Gas demand for extracting a trace metal as its carbonyl: inference from extraction data

Premises

A solid at fixed temperature T contains a metal A at mole fraction x in a nonvolatile host of amount N[host]. Pure CO is fed through the solid and removes A by the reaction

A(solid) + n CO(gas) ⇌ A(CO)ₙ(gas),

where n is a positive integer. The equilibrium constant K is dimensionless and refers to pure solid A and to the standard pressure p° = 100 kPa. The total pressure is P, and p = P/p°. The model has three premises.

1. The solid is uniform in composition at every moment. The activity of A is g x, with g independent of x and P.
2. The gas is ideal, consists of CO and this one carbonyl, and leaves in equilibrium with the solid. The gas held between the grains is not counted in the balance.
3. Solid and gas are dilute. With x₀ the initial mole fraction and k = K g p^(n−1), this means x₀ ≪ 1 and n k x₀ ≪ 1.

Statement

Gas demand. Lowering x from x₀ to x₁ at constant P needs an amount N[CO] of feed gas given by

ν = N[CO]/N[host] = ln(x₀/x₁)/k, with k = K g p^(n−1). (1)

Inversion. Two runs, j = a and b, start from the same x₀, use the gas amounts ν_j at different pressures P_j, and end at x_j. Put L_j = ln(x₀/x_j) and Λ = ln(P_b/P_a). Then k_j = L_j/ν_j, and the estimate of n is

n̂ = 1 + ln(k_b/k_a)/Λ. (2)

With n fixed at the integer nearest to n̂, the product B = K g is estimated by the geometric mean over the two runs,

B = [k_a k_b/(p_a p_b)^(n−1)]^(1/2). (3)

Extraction runs do not separate K from g. A reference reading of the carbonyl mole fraction y_r in gas equilibrated with pure solid A at total pressure P_r does:

K = y_r/[(1 − y_r)^n p_r^(n−1)], g = B/K. (4)

Errors. Let all readings have independent errors, with relative standard errors s_x for each solid composition, s_ν for each gas amount, s_P for each pressure and s_y for y_r. The composition x₀ is read once and serves both runs. Put

S = s_x²(1/L_a² + 1/L_b²) + 2 s_ν².

To first order in the errors, the standard error σ_n of n̂ and the relative standard errors of B, K and g at fixed n obey

σ_n² = [S + s_x²(1/L_a − 1/L_b)² + 2(n̂ − 1)² s_P²]/Λ², (5)

s_B² = [S + s_x²(1/L_a + 1/L_b)² + 2(n − 1)² s_P²]/4, (6)

s_K² = [1 + n y_r/(1 − y_r)]² s_y² + (n − 1)² s_P², s_g² = s_B² + s_K². (7)

Problem: nickel in copper powder

The following readings are made for the exercise. They describe a model copper powder with trace nickel that obeys the three premises at T = 350 K, and the inferred values belong to that model.

Starting powder: x₀ = 2.00 × 10⁻⁵.
Run a: P_a = 10.0 kPa, ν_a = 0.150, x_a = 3.90 × 10⁻⁶.
Run b: P_b = 20.0 kPa, ν_b = 0.0250, x_b = 2.15 × 10⁻⁶.
Pure nickel: P_r = 5.00 kPa, y_r = 0.039.
Relative standard errors: s_x = 3 %, s_ν = 1 %, s_P = 0.5 %, s_y = 2 %.

Find n, K and g with their errors. Then find the gas demand for lowering the nickel content of the starting powder by a factor of 100 at 15 kPa.

Solution

The runs give L_a = 1.63 and L_b = 2.23, hence k_a = 10.9 and k_b = 89.2. Equations (2) and (5) give

n̂ = 4.03 ± 0.05.

The integer 4 lies within one standard error of this estimate, and every other integer is more than ten standard errors away. Thus n = 4, and the carbonyl is Ni(CO)₄.

Equations (3) and (6) give B = 1.10 × 10⁴, with a relative standard error of 2.3 %. Equations (4) and (7) give

K = 366 ± 10, g = 30.1 ± 1.1.

With R the gas constant, the standard Gibbs energy of the reaction is −RT ln K = -17.18 ± 0.08 kJ/mol. The excess chemical potential of the dissolved nickel is RT ln g = 9.91 ± 0.11 kJ/mol. These two errors are RT s_K and RT s_g.

At 15 kPa the inferred parameters give k = 37.2, and (1) gives the required demand,

ν = 0.124 ± 0.003 mol of CO per mol of copper.

The pressure and the reduction factor are taken here as set values without error. Since ν is then proportional to 1/B, its relative standard error is s_B, and the reference reading does not enter the prediction.

Only the line for n = 4 meets both runs in the logarithmic plot of gas demand against pressure, drawn for lowering the nickel content by a factor of 100 at 350 K. The lines follow (1) and have slope 1 − n, with B taken from (3) for each n; the points are the runs rescaled to the same reduction, ν_j ln(x₀/x₁)/L_j. For n = 4, doubling the pressure divides the demand by 8, and the line passes through ν = 0.124 at the marked pressure of 15 kPa.

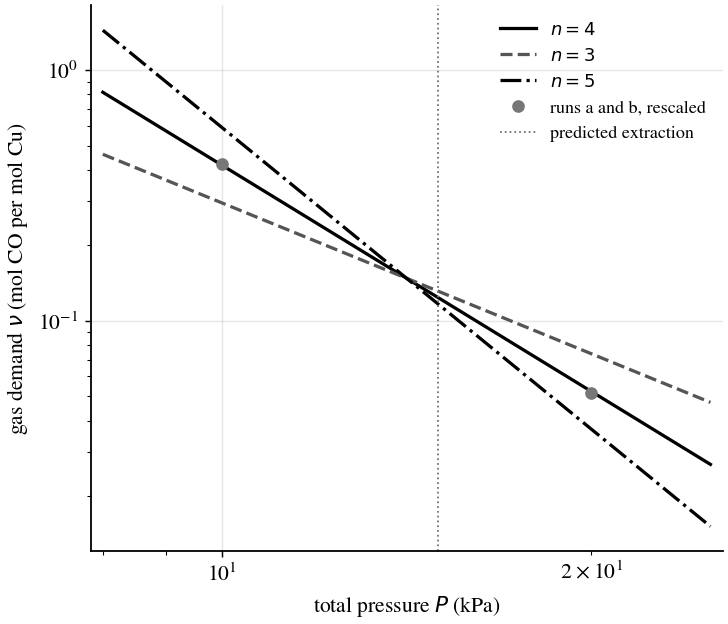

Proof of the gas demand

Let y be the mole fraction of carbonyl in the leaving gas. The partial pressures are yP for the carbonyl and (1 − y)P for CO. The law of mass action reads K = y p/{g x [(1 − y)p]^n}, or

y = k x (1 − y)^n. (8)

Each mole of carbonyl that leaves has consumed n moles of CO and is accompanied by (1 − y)/y moles of unreacted CO. The solid holds the amount N[host] x/(1 − x) of A, whose differential is N[host] dx/(1 − x)². The feed per mole of host is therefore

dν = −[(1 − y)/y + n] dx/(1 − x)².

By (8), (1 − y)/y = (1 − y)^(1−n)/(k x), so that

dν = −Φ dx/(k x), with Φ = [(1 − y)^(1−n) + n k x]/(1 − x)². (9)

During extraction x ≤ x₀, and (8) gives y ≤ k x ≤ k x₀. For k x₀ < 1 it follows that 1 ≤ Φ ≤ Φ₀, where

Φ₀ = [(1 − k x₀)^(1−n) + n k x₀]/(1 − x₀)².

Integrating (9) from x₀ down to x₁ gives

ln(x₀/x₁)/k ≤ ν ≤ Φ₀ ln(x₀/x₁)/k. (10)

To first order in x₀, Φ₀ − 1 = (2n − 1) k x₀ + 2x₀. Under premise 3 the two bounds therefore merge, which proves (1).

Proof of the inversion

Equation (1) applied to run j gives k_j = L_j/ν_j and

ln k_j = ln B + (n − 1) ln p_j.

The difference of these two equations is (2), and their mean is (3). The constants K and g enter (8) and (9) through their product, so multiplying K by any factor and dividing g by the same factor leaves every extraction run unchanged. For pure A the activity g x is replaced by 1. The law of mass action then gives (4), with no need for y_r to be small.

Proof of the error formulas

Write ε(z) = δz/z for a small relative error in a quantity z. Differentiating k_j = ln(x₀/x_j)/ν_j gives

ε(k_j) = [ε(x₀) − ε(x_j)]/L_j − ε(ν_j). (11)

Composition errors are thus divided by L_j, and their effect grows as the depletion in a run becomes smaller. Differentiating (2), (3) and (4) gives

δn̂ = {ε(k_b) − ε(k_a) − (n̂ − 1)[ε(P_b) − ε(P_a)]}/Λ,

ε(B) = {ε(k_a) + ε(k_b) − (n − 1)[ε(P_a) + ε(P_b)]}/2,

ε(K) = [1 + n y_r/(1 − y_r)] ε(y_r) − (n − 1) ε(P_r).

The variance of a linear combination of independent errors is the sum of their variances, each multiplied by its squared coefficient. The errors of k_a and k_b share ε(x₀), so (11) must be inserted and the terms in ε(x₀) collected before squaring. The coefficient of ε(x₀) is (1/L_b − 1/L_a)/Λ in δn̂ and (1/L_a + 1/L_b)/2 in ε(B). The readings x_a, x_b, ν_a and ν_b supply S, and the two pressures supply the last terms of (5) and (6). The line for ε(K) gives s_K. Since B and K rest on separate readings, ε(g) = ε(B) − ε(K) gives s_g, which completes (7).

The error of x₀ cancels from n̂ when L_a = L_b, whereas its two contributions add in B. For the present data it supplies 2.0 % of the variance of n̂ and 46 % of the variance of B. A calibration factor common to all pressure readings cancels from n̂, which contains their ratio. It also cancels from g, because it multiplies B and K by the same power.

Check of the dilution premise

With the inferred parameters, Φ₀ − 1 is 0.16 % for run a, 1.2 % for run b and 0.53 % for the predicted extraction. By (10), the ratio L_j/ν_j underestimates k_j by at most the factor Φ₀ of that run. The use of (1) in place of the full balance (9) therefore shifts B by at most 1.2 % and n̂ by at most (ln Φ₀)/Λ = 0.018, with Φ₀ taken from run b. Both shifts are smaller than the corresponding standard errors.